# Sieverts' law and its temperature dependence

## Statement

A gas of diatomic molecules A₂ is in equilibrium with a solid in which it dissolves as separate atoms A. Let $x$ be the fraction of interstitial sites that hold an atom, $p$ the partial pressure of A₂, and $p_0$ the standard pressure. Under premises 1 to 4 below, in the dilute limit,

$$
x=\left(\frac{p}{p_0}\right)^{1/2}\exp\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right). \tag{1}
$$

Here $\Delta H$ and $\Delta S$ are the standard enthalpy and entropy of the reaction

$$
\tfrac12\,\mathrm{A_2(gas)}\rightarrow \mathrm{A(dissolved)},
$$

each per mole of dissolved atoms. They may depend on $T$. At fixed $p$ the slope is

$$
\left(\frac{\partial \ln x}{\partial (1/T)}\right)_{p}=-\frac{\Delta H}{R}. \tag{2}
$$

If $\Delta H$ is constant between $T_1$ and $T_2$, then at fixed $p$

$$
\frac{x(T_2)}{x(T_1)}=\exp\left[-\frac{\Delta H}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right], \tag{3}
$$

and the partial pressures that give the same $x$ at the two temperatures obey

$$
\frac{p_2}{p_1}=\exp\left[\frac{2\Delta H}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right]. \tag{4}
$$

## Premises and conventions

1. **Gas.** The gas phase is an ideal mixture. The chemical potential of A₂, per mole of molecules, is $\mu_g=\mu_g^\circ(T)+RT\ln(p/p_0)$.
2. **Solid.** The solid has $M$ equivalent interstitial sites, each empty or occupied by one atom A. The dissolved atoms do not interact. Each of them adds the same Gibbs energy $g(T)/N_A$, apart from the contribution of their arrangement over the sites. The molar quantity $g$ contains bonding, local relaxation and vibration.
3. **Pressure.** Solid and gas share a fixed total pressure $P$. The partial pressure $p$ is varied through the composition of the gas, so $g$ does not change with $p$.
4. **Equilibrium.** Atoms can pass between gas and solid until the Gibbs energy is at its minimum at the given $T$ and $P$.

The number of dissolved atoms is $N$, and $x=N/M$. The limit of large $M$ is taken at fixed $x$. The standard quantities are

$$
\Delta G=g-\tfrac12\mu_g^\circ,\qquad
\Delta S=-\frac{d\Delta G}{dT},\qquad
\Delta H=\Delta G+T\Delta S. \tag{5}
$$

Thus $\Delta S$ leaves out the entropy of arranging the atoms over the sites, which enters (1) through $x$ itself.

## Proof

### Step 1: chemical potential of the dissolved atoms

There are $W(N)=\binom{M}{N}$ ways to place $N$ atoms on $M$ sites. By premise 2 these arrangements have equal energy, so they contribute the entropy $k_B\ln W$. The Gibbs energy of the solid is therefore

$$
G(N)=G(0)+N\frac{g}{N_A}-k_BT\ln W(N).
$$

The molar chemical potential is $N_A$ times the change of $G$ when one atom is added:

$$
\mu_A=N_A\,[G(N+1)-G(N)]=g-RT\ln\frac{W(N+1)}{W(N)}.
$$

The factorials in the two binomial coefficients cancel except for

$$
\frac{W(N+1)}{W(N)}=\frac{N!\,(M-N)!}{(N+1)!\,(M-N-1)!}=\frac{M-N}{N+1}.
$$

Division of numerator and denominator by $M$ gives $(1-x)/(x+1/M)$, which tends to $(1-x)/x$ for large $M$. Hence

$$
\mu_A=g+RT\ln\frac{x}{1-x}. \tag{6}
$$

### Step 2: equilibrium with the molecules

Let $d\xi$ moles of A₂ dissolve. The gas loses $d\xi$ moles of molecules and the solid gains $2\,d\xi$ moles of atoms, so at fixed $T$ and $P$

$$
dG_{\text{total}}=(2\mu_A-\mu_g)\,d\xi .
$$

At the minimum this vanishes for either sign of $d\xi$, which requires $\mu_A=\tfrac12\mu_g$. Insertion of (6) and premise 1 gives

$$
g+RT\ln\frac{x}{1-x}=\tfrac12\mu_g^\circ+\tfrac12RT\ln\frac{p}{p_0}.
$$

With $\Delta G$ from (5) this becomes

$$
\frac{x}{1-x}=z,\qquad
z=\left(\frac{p}{p_0}\right)^{1/2}K(T),\qquad
K(T)=\exp\left(-\frac{\Delta G}{RT}\right). \tag{7}
$$

The square root comes from the two atoms that each molecule supplies.

### Step 3: dilute limit

Equation (7) solved for the occupied fraction is

$$
x=\frac{z}{1+z}. \tag{8}
$$

For $z\to0$ the ratio $x/z=1/(1+z)$ tends to 1, so $x$ may be replaced by $z$. The relative excess of this replacement over (8) follows from the same ratio:

$$
\frac{z-x}{x}=(1+z)-1=z. \tag{9}
$$

By (5), $-\Delta G/(RT)=\Delta S/R-\Delta H/(RT)$. Setting $x=z$ in (7) thus yields (1).

### Step 4: temperature dependence

Differentiation of $\ln K=-\Delta G/(RT)$ and use of (5) give

$$
\frac{d\ln K}{dT}
=-\frac{1}{RT}\frac{d\Delta G}{dT}+\frac{\Delta G}{RT^2}
=\frac{T\Delta S+\Delta G}{RT^2}
=\frac{\Delta H}{RT^2}. \tag{10}
$$

At fixed $p$, $\ln x$ and $\ln K$ differ by a constant in the dilute limit. Since $d(1/T)=-dT/T^2$, equation (10) becomes (2). This step does not require $\Delta H$ to be constant.

For constant $\Delta H$, integration of (10) from $T_1$ to $T_2$ gives

$$
\ln\frac{K(T_2)}{K(T_1)}=\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_2}\right),
$$

which is (3). To obtain (4), equate the values of $x$ at $(T_1,p_1)$ and $(T_2,p_2)$:

$$
\left(\frac{p_2}{p_1}\right)^{1/2}=\frac{K(T_1)}{K(T_2)}
=\exp\left[\frac{\Delta H}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
$$

Squaring proves (4). ∎

## Constant heat capacity difference

Differentiation of $\Delta H=\Delta G+T\Delta S$ gives $d\Delta H/dT=T\,d\Delta S/dT$. A constant $\Delta H$ therefore implies a constant $\Delta S$. If instead $d\Delta H/dT=\Delta C_P$ is a nonzero constant, then

$$
\Delta H(T)=\Delta H(T_1)+\Delta C_P(T-T_1),\qquad
\Delta S(T)=\Delta S(T_1)+\Delta C_P\ln\frac{T}{T_1}.
$$

Insertion into $\ln K=\Delta S/R-\Delta H/(RT)$ gives

$$
\ln K(T)=\frac{\Delta S(T_1)}{R}-\frac{\Delta H(T_1)}{RT}
+\frac{\Delta C_P}{R}\left[\ln\frac{T}{T_1}-1+\frac{T_1}{T}\right]. \tag{11}
$$

With $t=T/T_1$, the bracket is $\ln t-1+1/t$. Its derivative is $(t-1)/t^2$, so it has its minimum, zero, at $t=1$. A positive $\Delta C_P$ thus raises $K$ above the straight-line extrapolation of $\ln K$ against $1/T$ on both sides of $T_1$, and a negative one lowers it.

## Change of composition scale or standard pressure

If the solid has $r$ interstitial sites per host atom, the number of dissolved atoms per host atom is $c=rx$. Equation (1) keeps its form for $c$ when $\Delta S$ is replaced by $\Delta S+R\ln r$.

If the standard pressure is changed from $p_0$ to $p_0'$, the same $x$ results when $\Delta S$ is replaced by $\Delta S+\tfrac12R\ln(p_0'/p_0)$. In both changes $\Delta H$ stays as it is. A tabulated $\Delta S$ thus needs its composition scale and its standard pressure.

## Illustration: hydrogen in a metal line during a forming gas anneal

A model metal line, standing for copper interconnect metal, is annealed at $T_1=$ 673 K in a mixture of hydrogen and nitrogen. The total pressure is 100 kPa, the hydrogen mole fraction is 0.05, and $p_0=$ 100 kPa. The line satisfies premises 1 to 4, and nitrogen does not dissolve in it.

The model has these assumed parameters:

- enthalpy of solution $\Delta H=$ 45 kJ/mol, constant in temperature;
- entropy of solution $\Delta S=$ −50 J/(mol K), constant in temperature;
- density of interstitial sites $n_s=$ 8 × 10²² cm⁻³.

**Occupied fraction.** The partial pressure of hydrogen is the mole fraction times the total pressure, $p=$ 5 kPa. The two terms of the exponent in (1) are $\Delta S/R=$ −6.01 and $\Delta H/(RT_1)=$ 8.04. They give $K(T_1)=$ 7.87 × 10⁻⁷, and with the factor $(p/p_0)^{1/2}=$ 0.224 the law yields

$x(T_1)=$ 1.76 × 10⁻⁷.

By (9), the relative excess of this value over the full expression (8) is also 1.76 × 10⁻⁷. The dilute limit is therefore justified for the model.

**Dissolved atoms.** The concentration is $n_sx=$ 1.41 × 10¹⁶ cm⁻³. A line 50 nm wide, 100 nm high and 0.1 mm long then holds 7040 dissolved hydrogen atoms at equilibrium.

**Lower temperature.** At $T_2=$ 573 K in the same gas, (3) gives $x(T_2)/x(T_1)=$ 0.246, hence $x(T_2)=$ 4.32 × 10⁻⁸. The positive $\Delta H$ makes the equilibrium content fall on cooling.

To keep the content of the first anneal at $T_2$, the partial pressure must rise by the factor 16.6 from (4). At the same total pressure this corresponds to a hydrogen mole fraction of 0.828. It lies below 1, so a mixture at this total pressure can supply it.

Two parallel lines of slope 1/2 show the occupied fraction from (1) against the hydrogen mole fraction, on logarithmic axes, at $T_1=$ 673 K and $T_2=$ 573 K. The total pressure is held at 100 kPa, with $\Delta H=$ 45 kJ/mol and $\Delta S=$ −50 J/(mol K). The horizontal line at the content of the first anneal meets the upper line at a mole fraction of 0.05 and the lower one at 0.828.

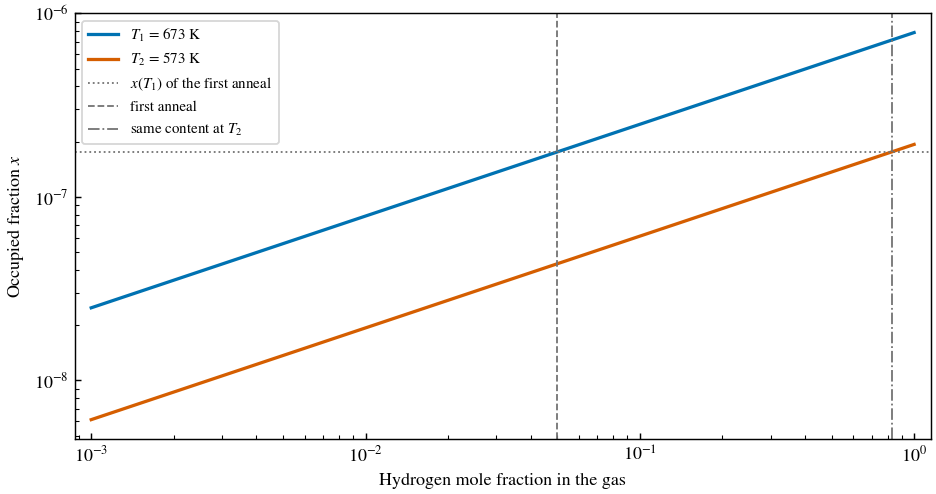

